# Photon limit of overlay from two interfering gratings

I want the smallest standard deviation that photon counting allows for the overlay $e$ between two stacked gratings of equal pitch $P$, when $e$ is read from the imbalance of the first diffraction orders. The relative phase $\beta$ of the two diffracted beams is the quantity I optimise. The result I derive is

$$\sigma_{\min}(e)=\frac{P}{2\pi\sqrt{8N_w}}\quad\text{at}\quad \cos\beta=-q ,$$

where $q<1$ is the weaker-to-stronger amplitude ratio and $N_w$ is the mean count per order from the weaker beam alone.

## 1. Premises and conventions

I work with these premises.

1. Both gratings have pitch $P$ along $x$, are uniform along $y$, and have mirror-symmetric lines. All media have scalar optical constants. Zero overlay means that the two gratings share a mirror plane, which I place at $x=0$.
2. A monochromatic plane wave arrives at normal incidence, polarised along $y$. Its vacuum wavelength is below $P$ and the orders are collected in vacuum, so the orders $+1$ and $-1$ propagate.
3. Two beams make up each first order. One is diffracted into that order by the first grating and passes the second in zero order. The other has the roles exchanged. The two beams are mutually coherent.
4. Both orders are recorded with the same exposure and the same detection efficiency. The counts $n_+$ and $n_-$ are independent Poisson variables. There is no background.
5. The amplitudes and the phase $\beta$ are known, so the sensitivity of the signal to overlay is known. The overlay is the one unknown.
6. When I compare different values of $\beta$, I hold $q$ and $N_w$ fixed.

The time factor is $\exp(-i\omega t)$. I define $e$ as the displacement along $+x$ of the grating that gives the weaker beam, relative to the grating that gives the stronger beam. The overlay phase is

$$\phi=\frac{2\pi e}{P}.$$

I scale the complex amplitudes so that their squared magnitudes are mean detected counts. The stronger beam alone would give $N_s$ counts per order and the weaker beam alone $N_w$, hence

$$q=\sqrt{\frac{N_w}{N_s}},\qquad 0<q<1,\qquad N_s=\frac{N_w}{q^2}.$$

## 2. How a displacement enters the phase

Under normal incidence, the field diffracted by one grating at a fixed reference plane is periodic in $x$:

$$E(x)=\sum_m c_m\exp\!\left(\frac{2\pi i m x}{P}\right).$$

The incident wave does not depend on $x$. Displacing the grating by $e$ therefore replaces $E(x)$ by $E(x-e)$, and

$$c_m\;\to\;c_m\exp\!\left(-\frac{2\pi i m e}{P}\right)=c_m\exp(-im\phi).$$

The orders $m=\pm1$ gain the phases $\mp\phi$. Passage through a grating in zero order transfers no grating momentum, so the same translation argument gives it no phase from a displacement. The displacement thus acts on one of the two beams. If both gratings move together, both beams gain the same phase, which drops out of the intensity.

At $e=0$ the whole target and the incident $y$-polarised field are unchanged by $x\to-x$. This reflection exchanges the orders $+1$ and $-1$. Each beam therefore has equal amplitudes in the two orders at $e=0$. I choose the common phase so that the stronger amplitude is real and positive, and call the phase of the weaker one $\beta$. The total amplitudes are

$$U_\pm=\sqrt{N_s}+\sqrt{N_w}\,\exp[i(\beta\mp\phi)].$$

## 3. Mean counts and sensitivity

Taking the squared magnitude gives the mean counts

$$N_\pm=|U_\pm|^2=N_s\left[1+q^2+2q\cos(\beta\mp\phi)\right].$$

My signal is the difference $D=n_+-n_-$. With $\cos(\beta-\phi)-\cos(\beta+\phi)=2\sin\beta\sin\phi$, its mean is

$$\langle D\rangle=4qN_s\sin\beta\sin\phi=\frac{4N_w}{q}\sin\beta\sin\phi .$$

The sensitivity at zero overlay follows from $d\phi/de=2\pi/P$:

$$K=\left.\frac{d\langle D\rangle}{de}\right|_{e=0}=\frac{8\pi N_w\sin\beta}{qP}.$$

I require $\sin\beta\neq0$, since otherwise the difference carries no overlay signal. The sign of $K$ follows the sign of $\sin\beta$.

As estimator I take

$$\hat e=\frac{D}{K},\qquad \langle\hat e\rangle=\frac{P}{2\pi}\sin\phi .$$

At $e=0$ its mean is zero and the derivative of its mean with respect to $e$ is one. It is therefore locally unbiased at zero overlay.

## 4. Shot noise of the estimate

The variance of a Poisson variable equals its mean, and the variances of independent variables add, also in a difference. Hence

$$\operatorname{Var}D=N_++N_-=2N_s\left(1+q^2+2q\cos\beta\cos\phi\right).$$

This expression is even in $\phi$, so it has no term linear in the overlay. At $e=0$ both orders have the same mean count

$$N_0=N_s g,\qquad g=1+q^2+2q\cos\beta .$$

Since $g\ge(1-q)^2>0$, neither order is dark. Dividing the variance by $K^2$ gives

$$\sigma^2(\hat e)=\frac{2N_wg/q^2}{64\pi^2N_w^2\sin^2\beta/(q^2P^2)}
=\frac{P^2}{32\pi^2N_w}\,\frac{1+q^2+2q\cos\beta}{\sin^2\beta}.$$

The factor $q^2$ cancels between noise and sensitivity. What remains of $q$ sits in the last fraction.

## 5. The best phase

I write $c=\cos\beta$ and subtract the denominator of the last fraction from its numerator:

$$1+q^2+2qc-(1-c^2)=q^2+2qc+c^2=(q+c)^2 .$$

Therefore

$$\sigma^2(\hat e)=\frac{P^2}{32\pi^2N_w}\left[1+\frac{(q+\cos\beta)^2}{\sin^2\beta}\right].$$

The second term in the bracket is never negative. It vanishes if and only if

$$\cos\beta=-q .$$

For $0<q<1$ this condition has solutions with $\sin^2\beta=1-q^2>0$, so the sensitivity is nonzero there. This is the global minimum over all permitted phases, and its value is

$$\sigma_{\min}=\frac{P}{\sqrt{32\pi^2N_w}}=\frac{P}{2\pi\sqrt{8N_w}} .$$

The two solutions $\beta=\pm\arccos(-q)$ give opposite signs of $K$ and the same standard deviation.

Completing the square in the variance left a non-negative term that vanishes only at $\cos\beta=-q$. The plot shows the resulting $\sigma(\hat e)/\sigma_{\min}$ against positive $\beta$ for three amplitude ratios, with $P$ and $N_w$ held fixed. Each curve touches the same lower limit, and the phase at which it does so moves towards opposite phase as $q$ grows.

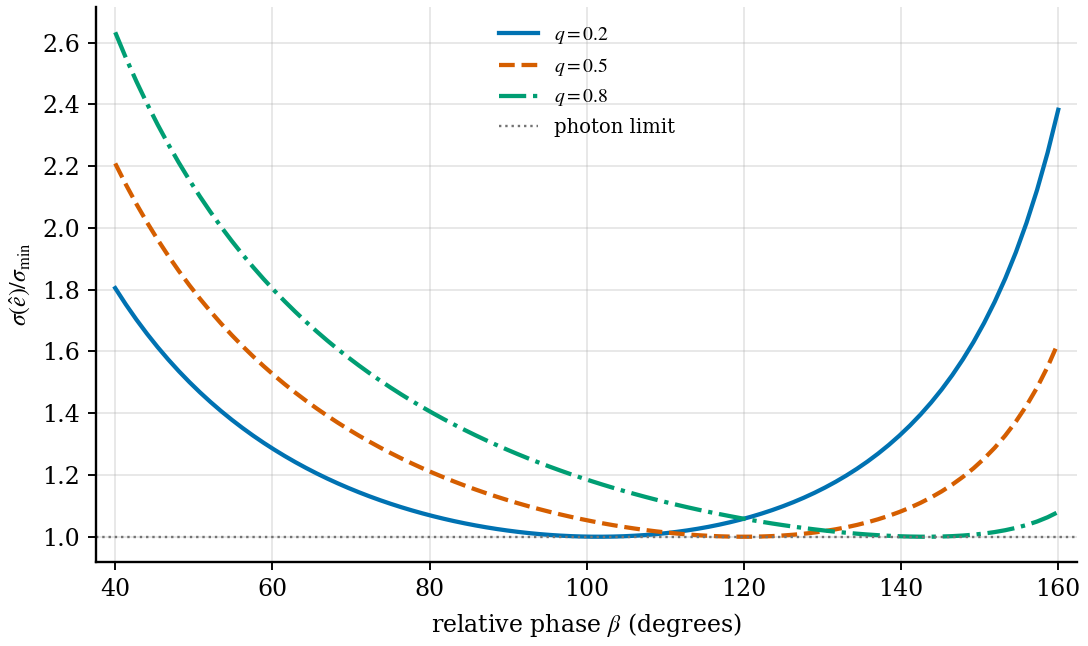

The condition $q<1$ matters. At $q=1$ the fraction becomes $2(1+c)/(1-c^2)=2/(1-c)$. It approaches one as $c\to-1$, but at $c=-1$ both the sensitivity and the mean counts vanish. For equal amplitudes the limit is thus approached and not attained at a permitted phase.

### Comparison with the phase of largest sensitivity

The magnitude of $K$ is largest at $\beta=\pi/2$. There the bracket equals $1+q^2$, so

$$\sigma(\beta=\pi/2)=\sqrt{1+q^2}\;\sigma_{\min}.$$

Going from $\beta=\pi/2$ to the best phase multiplies the sensitivity by $\sqrt{1-q^2}$. It multiplies the noise of $D$ by $\sqrt{(1-q^2)/(1+q^2)}$, which is a smaller factor. The partial destructive interference removes more noise than signal, and the ratio of the two factors reproduces the $\sqrt{1+q^2}$ above.

## 6. Can another estimator do better?

So far I have optimised $\beta$ for one estimator. To call the result a photon limit, I need a bound for other uses of the same two counts.

Let $T(n_+,n_-)$ be any estimator with finite variance that is locally unbiased at $e=0$, and whose mean may be differentiated term by term in the sum over counts. The logarithm of the joint Poisson probability is

$$\ln p=\sum_{j=\pm}\left(n_j\ln N_j-N_j-\ln n_j!\right).$$

Its derivative with respect to overlay, the score, is

$$s=\frac{\partial\ln p}{\partial e}=\sum_{j=\pm}\frac{n_j-N_j}{N_j}\frac{dN_j}{de}.$$

The mean of $s$ is zero. Because $\partial p/\partial e=p\,s$, local unbiasedness gives

$$1=\frac{d\langle T\rangle}{de}=\langle Ts\rangle=\operatorname{Cov}(T,s).$$

The Cauchy–Schwarz inequality then yields $1\le\operatorname{Var}T\,\operatorname{Var}s$. With independent Poisson counts,

$$\operatorname{Var}s=J=\sum_{j=\pm}\frac{1}{N_j}\left(\frac{dN_j}{de}\right)^2 .$$

At $e=0$ the two derivatives are $+K/2$ and $-K/2$, and both means are $N_0$. Thus

$$J=\frac{2(K/2)^2}{N_0}=\frac{K^2}{2N_0}=\frac{1}{\sigma^2(\hat e)} .$$

Every such $T$ obeys $\operatorname{Var}T\ge\sigma^2(\hat e)$ at the same $\beta$. The plain difference attains the bound. Combined with the minimum over $\beta$, this gives

$$\operatorname{Var}T\ge\frac{P^2}{32\pi^2N_w}$$

for all permitted phases.

## 7. Where the eight comes from

I can reach the same limit by looking at the amplitudes as vectors in the complex plane. For either order,

$$\frac{dU_\pm}{d\phi}=\mp i\sqrt{N_w}\,\exp[i(\beta\mp\phi)],\qquad \left|\frac{dU_\pm}{d\phi}\right|=\sqrt{N_w}.$$

Let $\theta_\pm$ be the angle between $U_\pm$ and its derivative. Since $N_\pm=|U_\pm|^2$,

$$\frac{dN_\pm}{d\phi}=2\operatorname{Re}\!\left(U_\pm^*\frac{dU_\pm}{d\phi}\right)=2\sqrt{N_\pm N_w}\cos\theta_\pm ,$$

and so

$$\frac{1}{N_\pm}\left(\frac{dN_\pm}{d\phi}\right)^2=4N_w\cos^2\theta_\pm\le4N_w .$$

Each order supplies at most $4N_w$ of information about $\phi$, and the two orders together at most $8N_w$. The stronger beam does not appear in this ceiling because the displacement rotates the weaker vector alone.

The ceiling is reached when the change of $U_\pm$ lies along $U_\pm$ itself. The displacement then changes the magnitude of the total amplitude to first order and leaves its phase unchanged to that order. The change is perpendicular to the weaker vector, so the total must also be perpendicular to it. At $\phi=0$ this means

$$\operatorname{Re}\!\left[U_\pm\exp(-i\beta)\right]=\sqrt{N_s}\,(\cos\beta+q)=0 ,$$

which is $\cos\beta=-q$ again.

## 8. What is held fixed

The optimum depends on premise 6. Fixed $N_w$ means a fixed photon supply to the weaker beam, whatever the interference does to the detected total. At the best phase each order has

$$N_0=N_s(1-q^2)=N_s-N_w .$$

Suppose I fix the detected total $N_T=2N_0$ instead and let the exposure follow. Then $N_w=q^2N_T/(2g)$, and the inverse variance of $\phi$ becomes

$$\frac{8N_w\sin^2\beta}{g}=4q^2N_T\,\frac{1-c^2}{g^2}.$$

The derivative of the last fraction is

$$\frac{d}{dc}\frac{1-c^2}{g^2}=-\frac{2\left[(1+q^2)c+2q\right]}{g^3}.$$

It changes from positive to negative at $c=-2q/(1+q^2)$, which is therefore the maximum. This phase differs from $\cos\beta=-q$ for $0<q<1$. A count budget must therefore say whether it fixes the supply or the detected total. The limit with $N_w$ belongs to the fixed supply.

## 9. Numerical illustration

I take a model target made of two gratings of copper lines that satisfies the premises above. The given values are $P=$ 500 nm, $q=$ 0.5 and $N_w=$ 100000 counts per order. The optical response of the copper lines enters through $q$, $N_w$ and $\beta$. I assume that the spacing of the gratings has been set to give the best phase, with the positive sign of $\beta$.

- The best phase is $\beta=\arccos(-q)=$ 120 degrees.
- The stronger beam alone would give $N_s=$ 4.00 × 10⁵ counts per order.
- With interference, each order has a mean of $N_0=$ 3.00 × 10⁵ counts at zero overlay.
- The standard deviation of the difference is $\sqrt{2N_0}=$ 775 counts.
- The sensitivity is $K=$ 8710 counts per nm.

Dividing the standard deviation of the difference by the sensitivity gives the photon limit of this model target:

$\sigma_{\min}(e)=P/(2\pi\sqrt{8N_w})=$ **0.0890 nm**.

At $\beta=\pi/2$, with the same $q$ and $N_w$, the standard deviation would be 0.0995 nm.